# Soret–Fick steady state and the thermophoretic filament radius

Vacancies that drift toward heat collect on the hot axis of a resistive-memory filament. For a temperature that falls parabolically from $T_m$ on the axis to $T_m-\Delta T$ at radius $R$, their steady density is

$$n(r)\propto \exp\!\left[-\frac{U}{kT(r)}\right],\qquad w=R\sqrt{\frac{kT_m^2}{U\,\Delta T}} .$$

The core is nearly Gaussian, $n\approx n_0\,e^{-r^2/w^2}$, when $kT_m\ll U$. This page derives the result twice: from a flux law in a continuum, and from hop rates on a lattice.

## Conventions and model

- $n$ is the vacancy density, $n_0$ its value on the axis, $k$ Boltzmann's constant and $T$ the absolute temperature.
- The flux is $\mathbf J=-D\nabla n-nDS\,\nabla T$ with $D>0$. A positive Soret coefficient $S$ drives vacancies toward the cold side, a negative one toward the hot side.
- $U>0$ is a constant energy that sets the strength of the drift toward heat.
- The radius $w$ is the distance at which the Gaussian has fallen to $1/e$ of its axial value. Its standard deviation along one Cartesian axis is $w/\sqrt2$.
- Two dimensionless quantities shorten the algebra: $\varepsilon=kT_m/U$ and $\rho=r/w$.

The filament is a cylinder of radius $R$, uniform along its axis, with a wall that vacancies do not cross. Their number is fixed. The temperature field is also fixed:

$$T(r)=T_m-\Delta T\,\frac{r^2}{R^2},\qquad 0<\Delta T<T_m .$$

In the scaled variables this reads $T=T_m(1-\varepsilon\rho^2)$, because $\Delta T\,w^2/R^2=kT_m^2/U=\varepsilon T_m$.

**Where the parabola comes from.** Let Joule heat be released at a uniform power density $q$ in a cylinder of constant thermal conductivity $\kappa$. The steady heat equation is

$$\frac1r\frac{d}{dr}\!\left(r\frac{dT}{dr}\right)=-\frac q\kappa .$$

Its solution with a finite temperature on the axis is $T=T_m-qr^2/(4\kappa)$. Comparison with the parabola gives $\Delta T=qR^2/(4\kappa)$, and therefore

$$w^2=\frac{4\kappa\,kT_m^2}{U\,q}.$$

At given $T_m$, $\kappa$ and $q$, the core radius does not depend on $R$. For ohmic heating $q=\sigma F^2$, where $\sigma$ is the electrical conductivity and $F$ the axial field. Reversing $F$ leaves $q$, and with it $w$, unchanged. In this model the thermal gathering of vacancies is thus the same for both polarities.

**Numbers for a TiO₂-type model cell.** The core temperature is 1000 K. The assumed parameters are $U=$ 1 eV, $\Delta T=$ 400 K and $R=$ 20 nm. They give:

- $\varepsilon=$ 0.0862
- $S=$ −0.0116 K⁻¹ on the axis, from $S=-U/(kT^2)$
- $w=$ 9.28 nm

These are results of the model, since they rest on the assumed parameters.

## Derivation 1: flux balance in the continuum

**Step 1. Write the thermal drift as a gradient.** The premise of this route is the flux law with

$$S=-\frac{U}{kT^2}.$$

Define $\varphi=U/(kT)$. Since $U$ is constant,

$$\nabla\varphi=-\frac{U}{kT^2}\nabla T=S\,\nabla T .$$

The flux becomes

$$\mathbf J=-D\,(\nabla n+n\nabla\varphi).$$

**Step 2. Remove the drift term.** Write $n=f\,e^{-\varphi}$, which defines a new function $f$. Then $\nabla n=e^{-\varphi}(\nabla f-f\nabla\varphi)$. The terms with $\nabla\varphi$ cancel:

$$\mathbf J=-D\,e^{-\varphi}\,\nabla f .$$

**Step 3. Show that the steady flux vanishes.** Conservation of vacancies gives $\nabla\cdot\mathbf J=0$ in the steady state. Multiply this by $f$, integrate over the cross-section and apply the divergence theorem:

$$0=\int f\,\nabla\cdot\mathbf J\,dA=\oint f\,\mathbf J\cdot\hat{\mathbf n}\,d\ell-\int\mathbf J\cdot\nabla f\,dA .$$

The boundary integral is zero because no vacancies cross the wall. Inserting the flux from step 2 leaves

$$0=\int D\,e^{-\varphi}\,|\nabla f|^2\,dA .$$

The integrand is nowhere negative, so $\nabla f=0$ throughout the cross-section. It follows that $\mathbf J=0$ and that $f$ is a constant:

$$n(r)=\text{const}\times\exp\!\left[-\frac{U}{kT(r)}\right].$$

Zero flux is therefore a consequence of the steady state and the closed wall. The diffusivity $D$ may depend on temperature, since its value drops out.

**Step 4. Find the slope of the profile.** With $\mathbf J=0$ and the parabolic temperature,

$$\frac{d\ln n}{dr}=\frac{U}{kT^2}\frac{dT}{dr}=-\frac{2U\,\Delta T}{kR^2}\,\frac{r}{T(r)^2}.$$

The slope is negative for $r>0$: the density is highest on the hot axis.

**Step 5. Bound the profile between two simple functions.** Between the axis and a radius $r$, the local temperature lies between $T(r)$ and $T_m$. Replace $T^2$ in the slope first by $T_m^2$ and then by $T(r)^2$. Integration from 0 to $r$ gives

$$\frac{r^2}{w^2}\;\le\;\ln\frac{n_0}{n(r)}\;\le\;\frac{r^2}{w^2}\left[\frac{T_m}{T(r)}\right]^2,
\qquad w^2=\frac{kT_m^2R^2}{U\,\Delta T}.$$

The bracket equals $1/(1-\varepsilon\rho^2)$. At fixed $\rho$ it tends to 1 as $\varepsilon\to0$. Both bounds then meet, and

$$n(r)\to n_0\,e^{-r^2/w^2}.$$

This is the Gaussian core with the stated radius. The lower bound also shows that, at any $\varepsilon$, the full profile lies on or below the Gaussian with the same axial density.

The full profile runs between its two bounds: all three curves nearly coincide close to the axis and separate visibly around $r=w$. Plotted is the density relative to its axial value for the model cell, with $T_m=$ 1000 K, $U=$ 1 eV, $\Delta T=$ 400 K and $R=$ 20 nm held fixed.

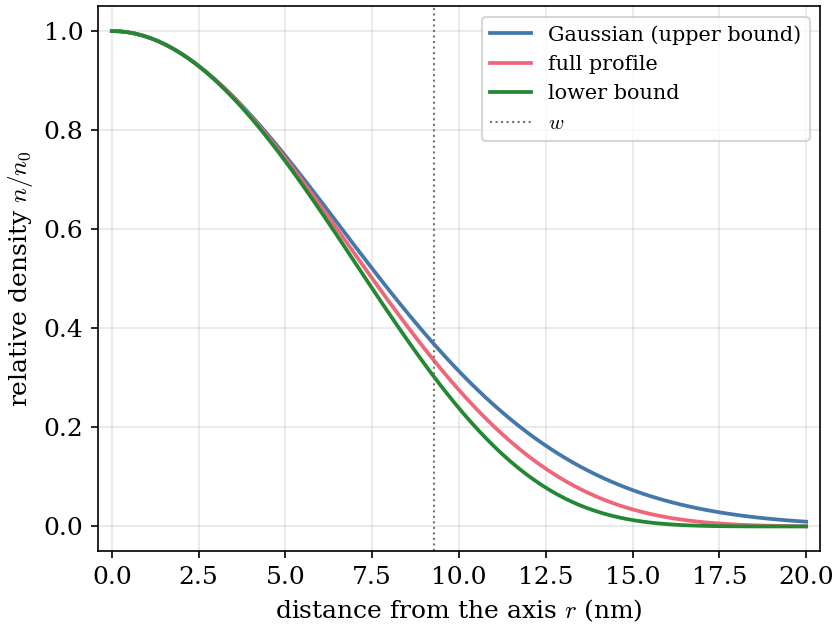

## Derivation 2: hop rates on a lattice

This route uses neither a diffusion equation nor a Soret coefficient. It counts hops between sites.

**Step 1. State the rates.** Cover the cross-section with a square lattice of equivalent vacancy sites with spacing $a$. Site $i$ has temperature $T_i$, and $p_i$ is the probability that it holds a vacancy. The vacancies are dilute, so hops to neighbouring sites are independent and blocking is left out.

A hop from $i$ to $j$ draws activation energy from three places: $A$ at the departure site, $B$ at the midpoint and $C$ at the arrival site. The assumed rate is

$$\Gamma_{i\to j}=\nu\exp\!\left[-\frac{A}{kT_i}-\frac{B}{kT_{ij}}-\frac{C}{kT_j}\right].$$

Here $\nu$ is a constant attempt frequency, and $T_{ij}=T_{ji}$ is the temperature at the midpoint. Define

$$U=C-A .$$

A positive $U$ means that more activation energy is drawn at the arrival site than at the departure site. Of two opposite hops across a link, the one toward the hotter site is then the faster.

**Step 2. Balance one link.** Require equal traffic in both directions, $p_i\Gamma_{i\to j}=p_j\Gamma_{j\to i}$. The factors with $\nu$ and $B$ cancel in the ratio of rates:

$$\frac{p_j}{p_i}=\frac{\Gamma_{i\to j}}{\Gamma_{j\to i}}
=\exp\!\left[-(C-A)\left(\frac1{kT_j}-\frac1{kT_i}\right)\right].$$

**Step 3. Balance the whole lattice.** The right-hand side is a quotient of one factor for site $j$ and the same factor for site $i$. The choice

$$p_i=\text{const}\times e^{-U/(kT_i)}$$

therefore balances every link at once, including links that form closed loops. If every link is balanced, each site gains as much as it loses, so this distribution is stationary.

The lattice is finite and connected, and all its link rates are positive. By the theorem for irreducible Markov chains, its normalised stationary distribution is unique. Equal site areas make $n$ proportional to $p$, which gives $n\propto e^{-U/(kT)}$.

**Step 4. Locate the density contours.** Ask where the density has fallen by a factor $e^{-m}$, with $m\ge0$. The temperature $T^{(m)}$ there satisfies

$$\frac{U}{kT^{(m)}}-\frac{U}{kT_m}=m
\quad\Longrightarrow\quad
T^{(m)}=\frac{T_m}{1+m\varepsilon}.$$

The temperature drop from the axis is

$$T_m-T^{(m)}=T_m\,\frac{m\varepsilon}{1+m\varepsilon}.$$

Insert this drop into the parabola:

$$r_m^2=R^2\,\frac{T_m-T^{(m)}}{\Delta T}
=\frac{m\,w^2}{1+m\varepsilon},
\qquad w=R\sqrt{\frac{kT_m^2}{U\,\Delta T}} .$$

This holds for contours inside the cylinder, $r_m\le R$. As $\varepsilon\to0$ at fixed $m$, the contours obey $r_m^2=m\,w^2$, which are the contours of $e^{-r^2/w^2}$. The Gaussian core and its radius follow without integrating a slope.

**Step 5. Read off the finite-temperature correction.** Setting $m=1$ gives the $1/e$ radius of the full profile:

$$r_1=\frac{w}{\sqrt{1+kT_m/U}}
=R\sqrt{\frac{kT_m^2}{\Delta T\,(U+kT_m)}} .$$

For the model cell $r_1=$ 8.91 nm, compared with $w=$ 9.28 nm. Solving the contour relation for $m$ gives the full profile in one line:

$$\frac{n(r)}{n_0}=\exp\!\left[-\frac{\rho^2}{1-\varepsilon\rho^2}\right].$$

For the model cell:

| $r/w$ | $T$ (K) | full $n/n_0$ | Gaussian $n/n_0$ |
|---|---|---|---|
| 1/2 | 978 | 0.775 | 0.779 |
| 1 | 914 | 0.335 | 0.368 |
| 3/2 | 806 | 0.0613 | 0.105 |
| 2 | 655 | 0.00223 | 0.0183 |

**How single links build the core.** Take the model lattice spacing equal to the rutile lattice constant, $a=$ 4.59308 Å (295 K; Burdett 1987). Along a lattice row through the axis, compare the 20th and 21st sites from the axial site. The outer one is cooler by 8.65 K, and its occupation is 0.886 times that of the inner one. The product of the first 20 link ratios gives an occupation of 0.343 relative to the axis. The disc of radius $w$ has the area of 1280 lattice cells.

## Density on the axis

Conservation fixes the constant in front of the profile. Let $\bar n$ be the mean density over the cross-section. For the Gaussian, integration over the disc gives

$$\frac{n_0}{\bar n}=\frac{R^2/w^2}{1-e^{-R^2/w^2}} .$$

The model cell has $n_0/\bar n=$ 4.69 in this form. Numerical integration of the full profile gives 5.39. The second value is larger because the full profile is narrower and holds the same number of vacancies.

## What each route assumes

**Shared premises.** Both routes take the temperature field as given, so the gathered vacancies do not change the heating. Both have a closed wall, a fixed number of dilute vacancies and a constant $U$. Neither includes electric drift or interactions between vacancies. The full profile divided by the Gaussian is $\exp[-\varepsilon\rho^4/(1-\varepsilon\rho^2)]$, so the Gaussian form further requires $\varepsilon\rho^4/(1-\varepsilon\rho^2)\ll1$ within the region considered. For the core to fit inside the cylinder, $w<R$, the temperature drop must satisfy $\Delta T>kT_m^2/U$.

**Derivation 1** assumes a smooth density, the linear flux law and the form $S=-U/(kT^2)$. It makes no statement about how a vacancy hops. A different temperature dependence of $S$ would change the exponential law.

**Derivation 2** assumes equivalent sites, neighbour hops and the three-part activation energy. It requires neither a small lattice spacing nor a smooth density. The sign and size of $U$ come from where the activation energy is drawn: equal shares, $A=C$, give a uniform density at any temperature profile.

**How the premises connect.** Let $n$ and $T$ vary slowly along a lattice direction $x$. The net flux across one link is

$$J_x=a\,\big[n(x)\,\Gamma_{x\to x+a}-n(x+a)\,\Gamma_{x+a\to x}\big].$$

Expanding the bracket to first order in $a$ gives

$$J_x=-D\left[\frac{dn}{dx}-\frac{U}{kT^2}\,n\,\frac{dT}{dx}\right],
\qquad D=a^2\nu\,e^{-(A+B+C)/(kT)} .$$

This is the flux law of derivation 1 with $S=-U/(kT^2)$. The sum $A+B+C$ sets how fast vacancies move, while the difference $C-A$ sets where they gather. The hop model thus supplies the Soret coefficient that the continuum route takes as its premise.